# Inert gas between oxidising wafers

Two parallel silicon wafers take up oxygen from the gas between them. The oxygen enters at the wafer edge and carries inert gas inward with it. Since the wafers do not consume the inert gas, it accumulates until its outward diffusion balances this inward flow. The derivation below gives the steady composition profile and shows why pure oxygen at uniform pressure has no diffusive depletion.

## Premises and conventions

The wafers are coaxial discs of radius $R$, separated by a gas gap of width $s$. The radial coordinate $r$ starts at the common axis, and positive radial fluxes point outward.

The gas consists of O₂ with mole fraction $x$ and one inert species with mole fraction $y$, so that

$$x+y=1 .$$

The derivation uses these premises:

1. The state is steady and axially symmetric, and all fluxes are finite on the axis.
2. Temperature $T$ and pressure $P$ are uniform, and the gas is ideal. The total molar density is therefore uniform:
   $$c=\frac{P}{R_gT},$$
   where $R_g$ is the molar gas constant.
3. The binary diffusion coefficient $D$ is uniform.
4. Each of the two facing surfaces consumes O₂ at the same uniform molar flux $J\ge 0$, counted per unit area of one wafer surface.
5. The wafers neither absorb nor release inert gas, and the reaction $\mathrm{Si+O_2\rightarrow SiO_2}$ releases no gas.
6. The composition is represented by its radial dependence $y(r)$. A later section gives a two-dimensional solution with the same radial law.
7. The inert mole fraction at the edge, $y(R)$, is prescribed.

The molar fluxes $N_\mathrm{O}$ and $N_\mathrm{I}$ of oxygen and inert gas are measured relative to the stationary wafers. Their sum is the total molar flux $N=N_\mathrm{O}+N_\mathrm{I}$. Fick's law for a binary gas, written relative to the molar average velocity, gives

$$N_\mathrm{I}=yN-cD\frac{dy}{dr},\qquad
N_\mathrm{O}=xN-cD\frac{dx}{dr}.$$

The first term of each expression is transport with the mean flow, and the second is diffusion. The two diffusion terms cancel in the sum because $dx/dr=-dy/dr$.

## Step 1: the oxygen balance

Consider the annular gas volume between $r$ and $r+dr$. Its cylindrical side at radius $r$ has area $2\pi rs$. It touches the two wafers on a combined area $2(2\pi r\,dr)$.

In steady state, the net outward flow of O₂ through the cylindrical sides equals minus the consumption on the two wafers:

$$\frac{d}{dr}\left(2\pi rsN_\mathrm{O}\right)dr
=-2(2\pi r\,dr)J .$$

Division by $2\pi rs\,dr$ gives

$$\frac1r\frac{d}{dr}(rN_\mathrm{O})=-\frac{2J}{s}.$$

Multiplication by $r$ and integration give

$$rN_\mathrm{O}=-\frac{Jr^2}{s}+A .$$

The term $A/r$ in $N_\mathrm{O}$ would diverge on the axis, so $A=0$. Hence

$$N_\mathrm{O}(r)=-\frac{Jr}{s}.$$

The minus sign expresses inward flow. A balance over the whole disc of radius $r$ confirms the factor: the oxygen entering through the side is $2\pi rs(Jr/s)=2\pi r^2J$, which equals the consumption on two surfaces of area $\pi r^2$ each.

## Step 2: the inert-gas balance

The inert species has no source or sink at the wafers. Its balance over the same annulus is

$$\frac{d}{dr}(rN_\mathrm{I})=0 .$$

Therefore $rN_\mathrm{I}$ is constant. Finiteness at $r=0$ makes this constant zero, so

$$N_\mathrm{I}(r)=0 .$$

The inert gas is stagnant in the sense that its net flux vanishes. Its inward transport with the mean flow and its outward diffusion have equal magnitudes.

The total flux now follows from both balances:

$$N=N_\mathrm{O}+N_\mathrm{I}=-\frac{Jr}{s}.$$

This net flow towards the consuming surfaces is the Stefan flow.

## Step 3: the composition profile

Setting the inert flux to zero in Fick's law gives

$$0=yN-cD\frac{dy}{dr}.$$

Insertion of the total flux yields

$$\frac{dy}{dr}=-\frac{Jr}{scD}\,y .$$

To integrate this equation without dividing by $y$, form the product

$$F(r)=y(r)\exp\left(\frac{Jr^2}{2scD}\right).$$

Its derivative is

$$\frac{dF}{dr}
=\left(\frac{dy}{dr}+\frac{Jr}{scD}y\right)
\exp\left(\frac{Jr^2}{2scD}\right)=0 .$$

Thus $F(r)=F(R)$, which gives the inert profile

$$\boxed{
y(r)=y(R)\exp\left[\frac{J(R^2-r^2)}{2scD}\right]
}.$$

The factor 2 in the denominator comes from integrating $r$. The two consuming surfaces are already included in the flux $Jr/s$.

It is useful to define the dimensionless accumulation parameter

$$\beta=\frac{JR^2}{2scD}.$$

The profile and its value at the centre are then

$$y(r)=y(R)e^{\beta(1-r^2/R^2)},\qquad
y(0)=y(R)e^\beta .$$

For a fixed edge composition, a larger flux or wafer radius raises $\beta$. A larger gap, molar density or diffusion coefficient lowers it.

## Step 4: the oxygen profile and its limit

Since $x=1-y$, the oxygen profile is

$$x(r)=1-[1-x(R)]e^{\beta(1-r^2/R^2)} .$$

The difference between edge and centre is

$$x(R)-x(0)=y(R)(e^\beta-1).$$

A physical mixture requires $x\ge0$ everywhere. For $J>0$ and $y(R)>0$, the inert fraction is largest at the centre, so the condition is $y(R)e^\beta\le1$. Taking the logarithm and inserting $\beta$ gives

$$J\le J_{\max}=\frac{2scD}{R^2}\ln\frac{1}{y(R)} .$$

At $J=J_{\max}$ the oxygen fraction reaches zero on the axis. A larger uniform flux has no physical steady profile under the stated premises.

The area average of the inert fraction follows from the substitution $u=r/R$:

$$\bar y=\frac{2}{R^2}\int_0^R y(r)r\,dr
=y(R)\int_0^1 2u\,e^{\beta(1-u^2)}du .$$

With $v=1-u^2$, the integral becomes $\int_0^1e^{\beta v}dv$. Thus, for $\beta>0$,

$$\bar y=y(R)\frac{e^\beta-1}{\beta}.$$

## Why pure oxygen is not depleted

For pure O₂ at the edge, $y(R)=0$. The conserved product $F$ is then zero at every radius, and

$$y(r)=0,\qquad x(r)=1 .$$

The oxygen molar density is $cx=c$, uniform because pressure and temperature are uniform. Oxygen still moves inward with flux $Jr/s$, but the mean flow supplies all of it.

The same division of transport appears in a mixture. The inward oxygen flux has magnitude $Jr/s$. Its mean-flow part is $xJr/s$, and its diffusive part is

$$cD\frac{dx}{dr}=y\frac{Jr}{s}.$$

The two parts add to $Jr/s$ because $x+y=1$. The diffusive part therefore vanishes with the inert fraction.

The oxygen profile is flat for pure O₂ and dips more deeply towards the centre as the edge inert fraction $y(R)$ rises. The curves show $x(r)$ for four edge compositions, with the accumulation parameter held at $\beta=$ 0.5.

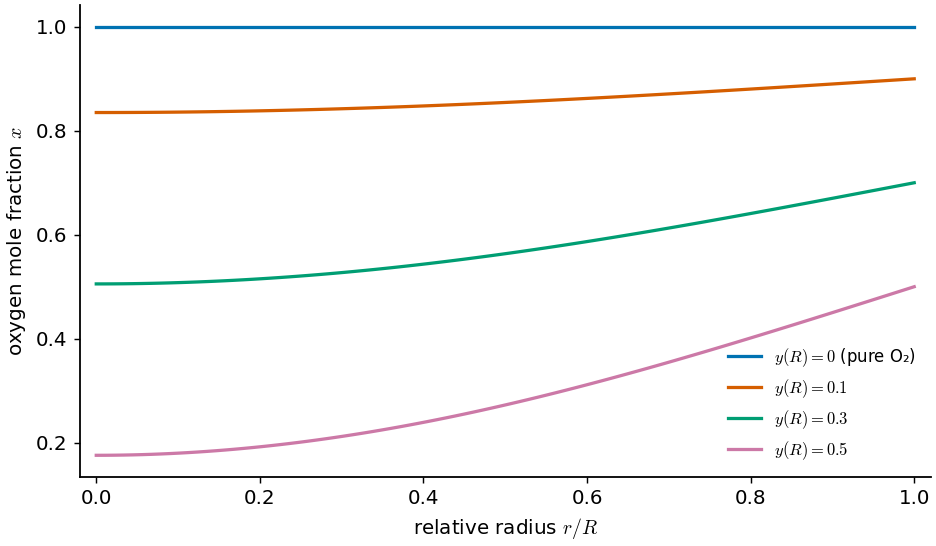

Omitting the Stefan flow would assign the whole oxygen flux to diffusion:

$$cD\frac{dx}{dr}=\frac{Jr}{s}.$$

Integration from the centre to the edge would then give

$$[x(R)-x(0)]_{\text{diffusion alone}}=\beta ,$$

independent of the edge composition. This calculation would predict depletion even for pure O₂. With Stefan flow, the expansion $e^\beta-1=\beta+O(\beta^2)$ gives instead

$$x(R)-x(0)=y(R)\beta+O(\beta^2).$$

To first order in $\beta$, the depletion is therefore the diffusion-alone value multiplied by the edge inert fraction.

## A two-dimensional solution with the same radial law

Let $z$ be measured from the midplane, with the wafer surfaces at $z=\pm s/2$. For this section, replace premise 6 by the condition that the inert flux vanishes at every point. The gas velocity parallel to the wafers is allowed to be nonzero at their surfaces. For $y>0$, Fick's law becomes

$$\mathbf N=cD\nabla\ln y .$$

There is no reaction inside the gas, so $\nabla\cdot\mathbf N=0$. Since $cD$ is uniform, $\ln y$ must satisfy Laplace's equation:

$$\frac1r\frac{\partial}{\partial r}
\left(r\frac{\partial\ln y}{\partial r}\right)
+\frac{\partial^2\ln y}{\partial z^2}=0 .$$

The following function satisfies it:

$$\ln y(r,z)=C+\frac{J}{scD}
\left(z^2-\frac{r^2}{2}\right).$$

The radial part contributes $-2J/(scD)$ to the Laplacian, and the transverse part contributes $+2J/(scD)$. The corresponding flux components are

$$N_r=-\frac{Jr}{s},\qquad N_z=\frac{2Jz}{s}.$$

At $z=s/2$ the transverse component is $J$, directed into the upper wafer. At $z=-s/2$ it is $-J$, directed into the lower wafer. Both surface conditions are met.

Subtracting the values of $\ln y$ at $r$ and $R$ for the same $z$ gives

$$\frac{y(r,z)}{y(R,z)}
=\exp\left[\frac{J(R^2-r^2)}{2scD}\right].$$

The radial law thus holds in every plane parallel to the wafers, provided that the edge composition has the $z$ dependence of this solution. The change across half the gap is

$$\ln\frac{y(r,s/2)}{y(r,0)}=\frac{Js}{4cD}.$$

Its ratio to the radial logarithmic change $\beta$ is $s^2/(2R^2)$.

## When the oxidation flux depends on composition

Return to the radial model and let the surface flux $J(r)$ vary with radius, equally on both wafers. The oxygen balance integrates to

$$N_\mathrm{O}(r)=-\frac{2}{rs}\int_0^r J(q)q\,dq .$$

The inert flux remains zero, so $dy/dr=yN_\mathrm{O}/(cD)\le0$. The inert fraction cannot increase outward, and the oxygen fraction cannot decrease outward.

Suppose that the local flux depends on $x$ alone and does not decrease when $x$ increases. Then $J(r)\le J(R)$, and

$$|N_\mathrm{O}(r)|\le
\frac{2J(R)}{rs}\int_0^r q\,dq
=\frac{J(R)r}{s}.$$

Using this bound in the equation for $y$ and integrating gives

$$y(r)\le y(R)
\exp\left[\frac{J(R)(R^2-r^2)}{2scD}\right].$$

The uniform-flux formula, evaluated with the edge flux, is therefore an upper bound on inert accumulation for such a rate law.

## Numerical illustration

Take O₂ in N₂ between silicon wafers of diameter 300 mm at 1000 °C and a total pressure of 1 atm. The edge mole fraction of N₂ is 0.5, and that of O₂ is 0.500. Nitrogen is treated as inert under premise 5.

The model uses these assumed parameters:

- gas gap: $s=$ 6 mm
- binary diffusion coefficient at the process temperature: $D=$ 2.5 cm²/s
- oxide growth rate on each facing surface: $v=$ 0.02 nm/s
- number density of SiO₂ formula units in the growing oxide: $n=$ 2 × 10²² cm⁻³

Each formula unit consumes one O₂ molecule. With Avogadro's constant $N_A$, the molar flux into one surface is

$$J=\frac{nv}{N_A}.$$

This gives $J=$ 6.64 × 10⁻⁷ mol/(m² s). Adding 273.15 K to the Celsius value gives $T=$ 1273.15 K, and the ideal-gas law then gives $c=$ 9.57 mol/m³.

With $R=$ 150 mm, the accumulation parameter is

$$\beta=\frac{JR^2}{2scD},$$

with the value 5.20 × 10⁻⁴. The excess N₂ fraction relative to the edge follows from the boxed result:

| Position | $y(r)-y(R)$ |
|---|---:|
| Centre, $r=0$ | 2.60 × 10⁻⁴ |
| Half radius, $r=R/2$ | 1.95 × 10⁻⁴ |
| Edge, $r=R$ | 0 |

The area-averaged excess is 1.30 × 10⁻⁴. The O₂ fraction at the centre is lower than at the edge by 0.0521 percent of its edge value.

The largest uniform flux permitted by the composition limit is 8.85 × 10⁻⁴ mol/(m² s). The assumed growth rate uses a fraction 7.51 × 10⁻⁴ of this limit.

For a rate law proportional to $x$ and the same flux at the edge, the preceding bound limits the relative reduction in oxidation flux at the centre to 0.0521 percent. Replacing the edge mixture by pure O₂ at the same uniform pressure sets $y(R)=0$, and the diffusive depletion becomes zero for any finite $J$.